The shortest line-tunnelling path: a wrong straight line and its repair

The attempt in part 2 is wrong: it takes the shortest tunnelling path under a gate to shrink linearly with gate voltage. At each stop, make your prediction before reading on.

1. The model

A gate covers a p-type source that fills x > 0. Line tunnelling is tunnelling along x, normal to the gate, from the valence band at depth to the conduction band nearer the surface. The premises are:

• The ionised acceptor density N, permittivity ε_s and gap E_g are uniform.
• A depletion layer of width W holds no mobile charge, and the bands are flat beyond it.
• The band edges are sharp, without quantisation, and tunnelling conserves the electron's energy.
• A path is the distance between the two band edges at one energy, whichever states are occupied.

Let q > 0 be the elementary charge and φ = E_g/q. The potential ψ is measured from the bulk, and its surface value ψ_s is the bending. Poisson's equation ψ″ = qN/ε_s, with ψ = ψ′ = 0 at x = W, gives

ψ(x) = (W − x)²/a², with a = √(2ε_s/(qN)) and W = a√ψ_s. (1)

Both band edges are lowered by qψ. An electron leaving the valence band at x₁ therefore meets the conduction band at x₂ < x₁ when

ψ(x₂) − ψ(x₁) = φ. (2)

The gate dielectric has capacitance C per area, and there are no interface traps. By Gauss's law the gate voltage, measured from flat band, is

V = ψ_s + qNW/C. (3)

Take a silicon-germanium source with N = 5 × 10¹⁹ cm⁻³ and ψ_s = 1.0 V. Compiled values at 300 K give gaps of 1.12 eV for Si and 0.66 eV for Ge (Wing 2021), and static dielectric constants of 11.7 and 16.2 (Ioffe Institute). We assume a germanium fraction of 0.5 and linear interpolation of both properties, so that E_g = 0.890 eV and ε_s/ε₀ = 13.95. The gate dielectric has an assumed thickness of 3 nm and an assumed dielectric constant of 20. All results below belong to this model. Equations (1) and (3) give W = 5.55 nm and V = 1.754 V.

Stop and predict: what is the smallest bending that opens a path, and how long is that path?

The total drop available is ψ_s, so (2) requires ψ_s ≥ φ. At onset, ψ_s = φ, the path crosses the whole layer and has length l₀ = a√φ.

2. The wrong attempt

Step A. At onset the path has length l₀ = 5.24 nm, and (3) gives the gate voltage V₀ = 1.601 V.

Step B. Find a second point. At ψ_s = 25φ/16 the width is W = 5l₀/4. At depth l₀/2 the potential is 9φ/16, which is φ below the surface value. The field is strongest at the surface, so this path, of length l₀/2, is the shortest. The gate voltage is V₁ = 2.279 V.

Step C (wrong). The path shrinks linearly with gate voltage, so join the two points:

l_lin = l₀[1 − (V − V₀)/(2(V₁ − V₀))]. (4)

Step D (wrong answer). At our gate voltage, l_lin = 4.65 nm.

3. The symptom

Stop and predict: how can you test this length without knowing the right one?

Put it back into (2). Between the surface and the start of the path, the potential must drop by φ = 0.890 V. Equation (1) gives instead

ψ_s − (W − l_lin)²/a² = 0.974 V.

The bands shift by 84 meV more than the gap over this distance. An electron starting at depth l_lin reaches the conduction band before it reaches the surface, so a shorter path exists.

4. The faulty line

Steps A and B satisfy (2). The fault lies in step C.

Stop and predict: would a steeper straight line work, at least just above onset?

No finite slope works. Write δ = ψ_s − φ. Both W − l₀ and V − V₀ are of first order in δ. If l − l₀ were proportional to V − V₀, then W − l would vanish at least as fast as δ. By (1), the potential at the start of the path, (W − l)²/a², would vanish at least as fast as δ². But (2) requires that potential to equal δ.

The cause is the shape of the parabola. At onset the path starts at its vertex, where the field is zero. To gain a potential δ there, the starting point must move a distance a√δ from the depletion edge.

5. The mended derivation

Consider any path, and let p be the potential at its conduction-band end, with φ ≤ p ≤ ψ_s. Its valence-band end has potential p − φ. Inverting (1) gives

x₂ = W − a√p and x₁ = W − a√(p − φ),

so its length is

L(p) = x₁ − x₂ = a[√p − √(p − φ)].

Stop and predict: which p makes L smallest?

For p > φ,

dL/dp = (a/2)[1/√p − 1/√(p − φ)] = −L/(2√(p(p − φ))) < 0.

The minimum lies at the largest allowed p, namely ψ_s. Under the premises of part 1, and for ψ_s > E_g/q, the shortest path thus ends at the surface and has length

l = √(2ε_s/(qN)) [√ψ_s − √(ψ_s − E_g/q)]. (5)

Stop and predict: how does (5) behave as δ approaches zero?

The first root is smooth there, and the second is √δ:

l = l₀[1 − √(δ/φ) + δ/(2φ) + O(δ²/φ²)].

Equation (3) has the finite slope dV/dψ_s = 1 + ε_s/(CW), whose onset value is m = 1 + ε_s/(Cl₀) = 1.40. Hence, to leading order in V − V₀,

l₀ − l ≈ a√((V − V₀)/m). (6)

The square-root singularity survives the change from bending to gate voltage: dl/dV tends to −∞ as V approaches V₀ from above.

6. The size of the error

Stop and predict: just above onset, what happens to the shrinkage l₀ − l when δ is quadrupled?

It about doubles, whereas the straight line makes it about four times as large. Equations (3), (4) and (5) give:

δ = 1 mV, V − V₀ = 1.40 mV: shrinkage 0.173 nm, straight line 0.00540 nm.
δ = 4 mV, V − V₀ = 5.60 mV: shrinkage 0.339 nm, straight line 0.0216 nm.
δ = 16 mV, V − V₀ = 22.4 mV: shrinkage 0.656 nm, straight line 0.0863 nm.

Stop and predict: can the error change sign between V₀ and V₁?

Put s = l/l₀ and w = W/l₀. Equations (1) and (2) give w² − (w − s)² = 1, so w = (s + 1/s)/2. For 0 < s < 1 this is positive, decreasing and convex in s. Then V = φw² + (qNl₀/C)w is decreasing and convex too. The inverse of a decreasing convex function is convex, so l(V) lies below its chord (4). The straight line overestimates the length throughout the interval.

The true length leaves onset with a vertical tangent and stays below the straight line (4) until the two meet again at V₁. The figure shows both against gate voltage from V₀ = 1.601 V to V₁ = 2.279 V for our source and gate dielectric, with our voltage of 1.754 V marked. The square-root law (6) captures the steep initial fall, but gives too short a path further from onset.

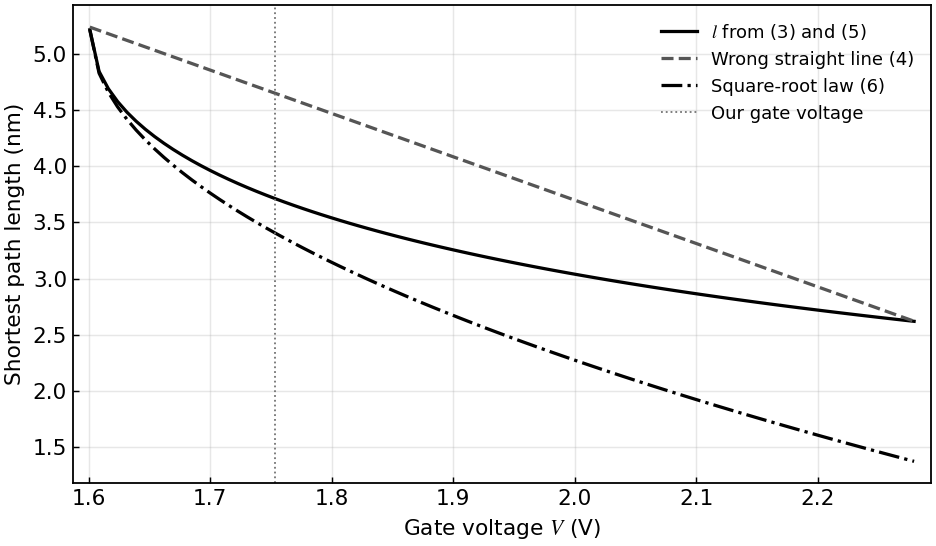

In our source, at ψ_s = 1.0 V, equation (5) gives

l = 3.71 nm, against the wrong l_lin = 4.65 nm.

The wrong path is too long by 0.94 nm, or 25 %. It accounts for 39 % of the shrinkage since onset, which is 1.53 nm. To reach the length given by (5), the straight line would call for a gate voltage of 1.997 V instead of 1.754 V, an excess of 243 mV.